# Einstein's energy fluctuation formula for black-body radiation

## Statement

An evacuated cavity of fixed volume $V$ holds radiation in equilibrium at temperature $T$. A band of frequencies with centre $\nu$ and width $\delta\nu\ll\nu$ contains

$$Z=\frac{8\pi\nu^2V\,\delta\nu}{c^3}\tag{1}$$

modes, both polarisations included. Let $E$ be the energy of these modes, measured from their ground state. Angle brackets denote the average over the equilibrium ensemble, and $\Delta E=E-\langle E\rangle$. The variance of the band energy is

$$\boxed{\;\langle\Delta E^2\rangle=h\nu\,\langle E\rangle+\frac{\langle E\rangle^2}{Z}\;}\tag{2}$$

Here $c$ is the speed of light and $h$ is Planck's constant. The first term is the **particle term**: it is the variance for independent particles of energy $h\nu$ each. The second is the **wave term**: it is the variance for $Z$ independent classical waves with Gaussian random amplitudes.

With Boltzmann's constant $k$, define $x=h\nu/kT$ and the mean occupation of a mode, $\bar n=\langle E\rangle/(Zh\nu)$. Planck's law reads

$$\langle E\rangle=Zh\nu\,\bar n,\qquad \bar n=\frac{1}{e^x-1}.\tag{3}$$

In these variables the formula becomes

$$\langle\Delta E^2\rangle=Z(h\nu)^2\,\bar n(1+\bar n),\qquad \frac{\langle\Delta E^2\rangle}{\langle E\rangle^2}=\frac1Z\left(\frac1{\bar n}+1\right)=\frac{e^x}{Z}.\tag{4}$$

The two terms contribute the shares

$$f_{\rm particle}=\frac{1}{1+\bar n}=1-e^{-x},\qquad f_{\rm wave}=\frac{\bar n}{1+\bar n}=e^{-x}\tag{5}$$

of the variance. The particle term therefore dominates in the Wien limit $x\gg1$, and the wave term dominates in the Rayleigh–Jeans limit $x\ll1$. They are equal at $\bar n=1$, that is, at $h\nu=kT\ln2$.

The plot below shows the variance (4) and its two terms against $x$ on logarithmic axes, in units of $Z(h\nu)^2$, in which the curves are the same for every band. The variance follows the wave term $\bar n^2\simeq1/x^2$ at small $x$ and the particle term $\bar n\simeq e^{-x}$ at large $x$. The two terms cross at $x=\ln2$, where each supplies half of the variance.

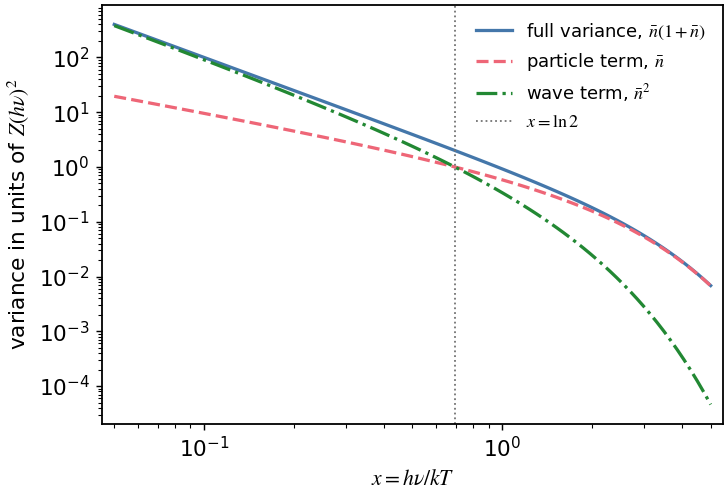

### Premises common to both derivations

1. **Independent modes.** The walls are fixed, perfect reflectors, and the field energy is a sum of mode energies. A weak coupling lets the modes exchange energy with their surroundings. Its contribution to the energy and its effect on the mode frequencies are left out.
2. **Narrow band.** All modes of the band are assigned the same frequency $\nu$.
3. **Smoothed mode count.** The sides of the cavity are long compared with the wavelength $c/\nu$, and the band holds many modes, whose number is replaced by the smoothed value (1).

### The number of modes

In a rectangular cavity with sides $L_1,L_2,L_3$, the standing waves have wave vectors $\mathbf q$ with components $q_i=\pi l_i/L_i$, where the $l_i$ are non-negative integers. These vectors form a lattice in one octant, with a volume $\pi^3/V$ per point. Each point inside the octant carries two transverse polarisations.

By premise 3, the number of points with $|\mathbf q|<2\pi\nu/c$ is replaced by the volume of that part of the octant divided by the volume per point. The number of modes below $\nu$ is then

$$\mathcal N(\nu)=2\cdot\frac18\cdot\frac{4\pi}{3}\left(\frac{2\pi\nu}{c}\right)^3\frac{V}{\pi^3}=\frac{8\pi V\nu^3}{3c^3}.$$

The band contains $Z=(d\mathcal N/d\nu)\,\delta\nu$ modes, which is (1).

## First derivation: the temperature dependence of the mean energy

This route takes the canonical distribution and Planck's law (3) as given. It leaves the energy levels of the radiation unspecified.

### Step 1. The band has its own canonical distribution

Let the cavity be in contact with a heat bath, and write $\beta=1/kT$. By premise 1, a state of the field is a pair consisting of a state $s$ of the band and a state $r$ of all other modes, with energy $E_s+E_r$. Its Boltzmann weight is the product $e^{-\beta E_s}e^{-\beta E_r}$. The sum over $r$ gives a factor that is independent of $s$ and cancels on normalisation. The probability of the band state $s$ is therefore

$$p_s=\frac{e^{-\beta E_s}}{Q},\qquad Q(\beta)=\sum_s e^{-\beta E_s}.\tag{6}$$

The energies $E_s$ do not depend on $\beta$, because the walls are fixed. The sum is taken to converge for all $\beta>0$, so that it can be differentiated term by term. If the states form a continuum, an integral replaces the sum in each of the following steps.

### Step 2. The variance is a derivative of the mean

With a prime denoting $d/d\beta$, the first two moments are

$$\langle E\rangle=\frac1Q\sum_sE_se^{-\beta E_s}=-\frac{Q'}{Q},\qquad \langle E^2\rangle=\frac1Q\sum_sE_s^2e^{-\beta E_s}=\frac{Q''}{Q}.$$

Differentiating the first of these gives

$$-\frac{\partial\langle E\rangle}{\partial\beta}=\frac{Q''}{Q}-\left(\frac{Q'}{Q}\right)^2=\langle E^2\rangle-\langle E\rangle^2.$$

The right side is the variance. Since $\partial/\partial\beta=-kT^2\,\partial/\partial T$,

$$\langle\Delta E^2\rangle=-\frac{\partial\langle E\rangle}{\partial\beta}=kT^2\,\frac{\partial\langle E\rangle}{\partial T}.\tag{7}$$

The derivatives are taken at fixed $V$, $\nu$ and $\delta\nu$, and hence at fixed $Z$.

### Step 3. Planck's law is inserted

With $x=\beta h\nu$, equations (3) and (7) give

$$\langle\Delta E^2\rangle=-Z(h\nu)^2\frac{d}{dx}\frac1{e^x-1}=Z(h\nu)^2\frac{e^x}{(e^x-1)^2}.$$

Writing the numerator as $(e^x-1)+1$ splits the result into two parts:

$$\langle\Delta E^2\rangle=h\nu\,\frac{Zh\nu}{e^x-1}+\frac1Z\left(\frac{Zh\nu}{e^x-1}\right)^2.$$

The fraction that occurs in both parts is $\langle E\rangle$. This proves (2). Substituting $\langle E\rangle=Zh\nu\bar n$ and using $1+1/\bar n=e^x$ gives (4) and (5). ∎

### The limiting laws and the converse

For $x\gg1$, Planck's law tends to Wien's law, and for $x\ll1$ it tends to the Rayleigh–Jeans law. Applying (7) to each of these separately gives

$$\langle E\rangle=Zh\nu\,e^{-\beta h\nu}\quad\Longrightarrow\quad\langle\Delta E^2\rangle=h\nu\,\langle E\rangle,$$

$$\langle E\rangle=\frac Z\beta\quad\Longrightarrow\quad\langle\Delta E^2\rangle=\frac{Z}{\beta^2}=\frac{\langle E\rangle^2}{Z}.$$

Each limiting law thus yields one term of (2), and Planck's law yields their sum.

Conversely, suppose that (2) holds at every temperature. Together with (7) it gives the differential equation $-d\bar n/dx=\bar n(1+\bar n)$, which is equivalent to

$$\frac{d}{dx}\ln\left(1+\frac1{\bar n}\right)=1.$$

The solution is $\bar n=1/(e^{x+C}-1)$ with a constant $C$. If the mean energy is required to grow without bound as $T\to\infty$, then $C=0$. Under this condition and (7), the fluctuation formula and Planck's law are equivalent.

## Second derivation: counting the distributions of quanta

This route obtains (2) without a temperature, a Boltzmann weight or Planck's law. It rests on two further premises.

- **Quantised modes.** A mode of frequency $\nu$ has the energies $0,h\nu,2h\nu,\dots$ above its ground state. A state of several modes is specified completely by the list of their occupation numbers.
- **Equal probabilities.** The $Z$ modes of the band share energy with a model reservoir of $M-Z$ oscillators of the same frequency. The whole system of $M>Z$ modes is isolated and holds $P\ge2$ quanta. All lists of occupation numbers with sum $P$ are equally probable.

The band holds a variable number $N$ of the quanta, so that $E=Nh\nu$. The moments of $N$ are found first for finite $M$, and the reservoir is then made infinite.

### Step 1. The number of states

A list of $M$ occupation numbers with sum $P$ can be written as a row of $P$ dots divided into $M$ groups by $M-1$ bars. Each choice of the positions of the dots among the $P+M-1$ symbols gives one list, and each list arises once. The number of states is therefore

$$W(M,P)=\binom{P+M-1}{P}=\frac{(P+M-1)!}{P!\,(M-1)!}.\tag{8}$$

A state with $N$ quanta in the band combines any of the $W(Z,N)$ lists of the band with any of the $W(M-Z,P-N)$ lists of the reservoir. Equal probabilities then give

$$p(N)=\frac{W(Z,N)\,W(M-Z,P-N)}{W(M,P)},\qquad N=0,1,\dots,P.\tag{9}$$

### Step 2. A generating function

Let $t$ be a formal variable. When the product of $Z$ factors $1+t+t^2+\cdots$ is multiplied out, each list of $Z$ occupation numbers with sum $N$ contributes one term $t^N$. Hence

$$\sum_{N=0}^\infty W(Z,N)\,t^N=(1-t)^{-Z}.\tag{10}$$

Applying $t\,d/dt$ and $t^2\,d^2/dt^2$ to this identity gives

$$\sum_N N\,W(Z,N)\,t^N=Z\,t\,(1-t)^{-Z-1},$$

$$\sum_N N(N-1)\,W(Z,N)\,t^N=Z(Z+1)\,t^2\,(1-t)^{-Z-2}.$$

### Step 3. The first two moments

Multiply both equations by the generating function of the reservoir, $(1-t)^{-(M-Z)}$, and compare the coefficients of $t^P$. By (9), the left sides give $W(M,P)\langle N\rangle$ and $W(M,P)\langle N(N-1)\rangle$.

The right sides become $Zt(1-t)^{-(M+1)}$ and $Z(Z+1)t^2(1-t)^{-(M+2)}$. By (10), their coefficients of $t^P$ are $Z\,W(M+1,P-1)$ and $Z(Z+1)\,W(M+2,P-2)$. In the ratios of these counts to $W(M,P)$, the factorial $(P+M-1)!$ of (8) cancels, which leaves

$$\langle N\rangle=Z\,\frac PM,\qquad \langle N(N-1)\rangle=Z(Z+1)\,\frac{P(P-1)}{M(M+1)}.\tag{11}$$

The first of these relations shows that the mean occupation of a mode is $\bar n=P/M$.

### Step 4. The variance for a finite reservoir

The variance is $\langle\Delta N^2\rangle=\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2$. Over a common denominator, (11) gives

$$\langle\Delta N^2\rangle=\frac{ZP}{M^2(M+1)}\Big[M(Z+1)(P-1)+M(M+1)-ZP(M+1)\Big].$$

The bracket reduces to $M^2+MP-MZ-ZP=(M+P)(M-Z)$. Therefore

$$\langle\Delta N^2\rangle=Z\,\bar n(1+\bar n)\,\frac{M-Z}{M+1}.$$

Multiplying by $(h\nu)^2$ and using $\langle E\rangle=Zh\nu\bar n$ gives

$$\langle\Delta E^2\rangle=\left(h\nu\,\langle E\rangle+\frac{\langle E\rangle^2}{Z}\right)\frac{M-Z}{M+1}.\tag{12}$$

### Step 5. The infinite reservoir

Let $M$ and $P$ tend to infinity at fixed $Z$ and fixed $\bar n=P/M$. The mean energy of the band stays the same, and the last factor of (12) tends to 1. This proves (2). ∎

### The temperature

To express the result through $T$, define the entropy of the isolated system by $S=k\ln W(M,P)$. By (8), one more quantum multiplies the number of states by

$$\frac{W(M,P+1)}{W(M,P)}=\frac{P+M}{P+1}\;\longrightarrow\;1+\frac1{\bar n}.$$

The inverse temperature is the gain of entropy divided by the added energy $h\nu$:

$$\frac1T=\frac{k}{h\nu}\ln\left(1+\frac1{\bar n}\right).\tag{13}$$

Solving for $\bar n$ gives Planck's law (3), so that (4) and (5) follow on this route as well.

## The two terms taken separately

**Independent particles.** Let $P$ labelled particles, each of energy $h\nu$, be placed independently and with equal probability in any of $M$ modes. Each particle falls in the band with probability $Z/M$. The number $N$ is then binomial, with mean $PZ/M$ and variance $\langle N\rangle(1-Z/M)$. In the limit of the infinite reservoir the variance tends to $\langle N\rangle$, and

$$\langle\Delta E^2\rangle=(h\nu)^2\langle N\rangle=h\nu\,\langle E\rangle.$$

This is the particle term.

**Random classical waves.** Let the energy of a mode be $\varepsilon=a^2+b^2$, where $a$ and $b$ are the suitably scaled amplitudes of its cosine and sine oscillations. Take them to be independent Gaussian variables with mean zero and variance $\bar\varepsilon/2$. Their joint density is $e^{-(a^2+b^2)/\bar\varepsilon}/(\pi\bar\varepsilon)$.

Integration over the phase angle in the $(a,b)$ plane gives the density $e^{-\varepsilon/\bar\varepsilon}/\bar\varepsilon$ for the energy. Its first two moments are $\bar\varepsilon$ and $2\bar\varepsilon^2$, so its variance is $\bar\varepsilon^2$. The means and variances of $Z$ independent modes add, so that $\langle E\rangle=Z\bar\varepsilon$ and

$$\langle\Delta E^2\rangle=Z\bar\varepsilon^2=\frac{\langle E\rangle^2}{Z}.$$

This is the wave term.

## Example: a microwave band in a copper cavity

Consider the band at $\nu=$ 10 GHz in a copper cavity at $T=$ 300 K. The copper walls are modelled as the perfect reflectors of premise 1, weakly coupled to the field, so that no property of the metal enters. The model has an assumed volume of 1 m³, with sides of comparable length, and an assumed bandwidth of 100 MHz. The following numbers belong to this model.

The wavelength is 3.00 cm, which is short compared with $V^{1/3}$. Equation (1) gives $Z=$ 9330 modes. One quantum has the energy $h\nu=$ 6.63 × 10⁻²⁴ J, so that $x=$ 0.00160 and $\bar n=$ 625. The mean energy of the band is $\langle E\rangle=$ 3.86 × 10⁻¹⁷ J.

The particle term is 2.56 × 10⁻⁴⁰ J², and the wave term is 1.60 × 10⁻³⁷ J². The particle term thus supplies 0.160 % of the variance, and the band lies in the Rayleigh–Jeans regime. The root-mean-square fluctuation is 4.00 × 10⁻¹⁹ J, or 1.04 % of the mean.

At this temperature the two terms are equal at the frequency $kT\ln2/h=$ 4.33 THz. For the given band they are equal at the temperature $h\nu/(k\ln2)=$ 0.692 K. With $Z$ held fixed, (3), (4) and (5) give the following values as the model cavity is cooled.

| $T$ (K) | $x$ | $\bar n$ | $f_{\rm particle}$ | $\sqrt{\langle\Delta E^2\rangle}/\langle E\rangle$ (%) |
|---|---|---|---|---|
| 300 | 0.00160 | 625 | 0.00160 | 1.04 |
| 4 | 0.120 | 7.84 | 0.113 | 1.10 |
| 0.692 | $\ln2$ | 1 | 1/2 | 1.46 |
| 0.1 | 4.80 | 0.00830 | 0.992 | 11.4 |

The effect of premise 2 can be calculated by dividing the band into narrower parts. These are independent by premise 1, so their variances add. With the smoothed mode density, (4) becomes

$$\langle\Delta E^2\rangle=\int_{\nu-\delta\nu/2}^{\nu+\delta\nu/2}\frac{8\pi V\nu'^2}{c^3}\,(h\nu')^2\,\bar n(\nu')\big[1+\bar n(\nu')\big]\,d\nu'.$$

At 300 K this integral exceeds the narrow-band value (2) by the fraction 8.3 × 10⁻⁶.

## What each route assumes

Both routes use premises 1 and 2. Premise 3 supplies the value (1) of $Z$. Neither proof uses that value, so (2) also holds for any whole number $Z$ of modes of one frequency that meet the other premises. The routes differ as follows.

| | First route | Second route |
|---|---|---|
| Probabilities | Boltzmann weights | equal weights for all occupation lists |
| Surroundings | heat bath at temperature $T$ | $M-Z$ oscillators, with $M\to\infty$ |
| Energy levels | unspecified, independent of $T$ | multiples of $h\nu$ in each mode |
| Planck's law | premise | consequence |
| Entry of $h$ | through Planck's law | through the level spacing |
| Temperature | parameter of the ensemble | defined afterwards by (13) |

**The first route** needs Planck's law over an interval of temperatures, because (7) contains a derivative. It also needs fixed levels: if the $E_s$ depended on $\beta$, differentiating $Q$ would produce additional terms. It makes no separate assumption about quanta.

**The second route** depends on the choice of the equally probable cases. Occupation lists and placements of labelled particles give the same mean, $\langle N\rangle=ZP/M$. For the infinite reservoir, however, (11) gives $\langle N(N-1)\rangle=(1+1/Z)\langle N\rangle^2$, whereas the binomial distribution gives $\langle N\rangle^2$. The difference, multiplied by $(h\nu)^2$, is the wave term. The route also needs the infinite reservoir: by (12), a finite one lowers the variance by the fraction $(Z+1)/(M+1)$.

**The first route implies the levels assumed by the second.** If Planck's law holds at all temperatures, integrating $\langle E\rangle=-d\ln Q/d\beta$ and expanding with (10) gives

$$Q=A\,(1-e^{-\beta h\nu})^{-Z}=A\sum_{N=0}^\infty W(Z,N)\,e^{-\beta Nh\nu},$$

with a constant $A$. By the uniqueness theorem for Laplace transforms, the levels of the band are $Nh\nu$, with weights proportional to $W(Z,N)$.

**The second route implies the distribution assumed by the first.** At fixed $N$ and $Z$, the factorials in (9) give

$$\frac{W(M-Z,P-N)}{W(M,P)}\simeq\frac{P^N M^Z}{(P+M)^{N+Z}}=\frac{\bar n^N}{(1+\bar n)^{N+Z}}$$

as $M$ and $P$ tend to infinity. By (13), $\bar n/(1+\bar n)=e^{-x}$. Hence $p(N)\to W(Z,N)\,e^{-Nx}(1-e^{-x})^Z$, which is the canonical distribution (6) summed over the states with $N$ quanta.

**Both routes measure the energy from the ground state.** If the zero-point energy is included, the band energy is $\tilde E=E+Zh\nu/2$. A constant shift leaves the variance unchanged, and substituting $\langle E\rangle=\langle\tilde E\rangle-Zh\nu/2$ into (2) gives the formula in that convention:

$$\langle\Delta\tilde E^2\rangle=\frac{\langle\tilde E\rangle^2}{Z}-\frac{Z(h\nu)^2}{4}.$$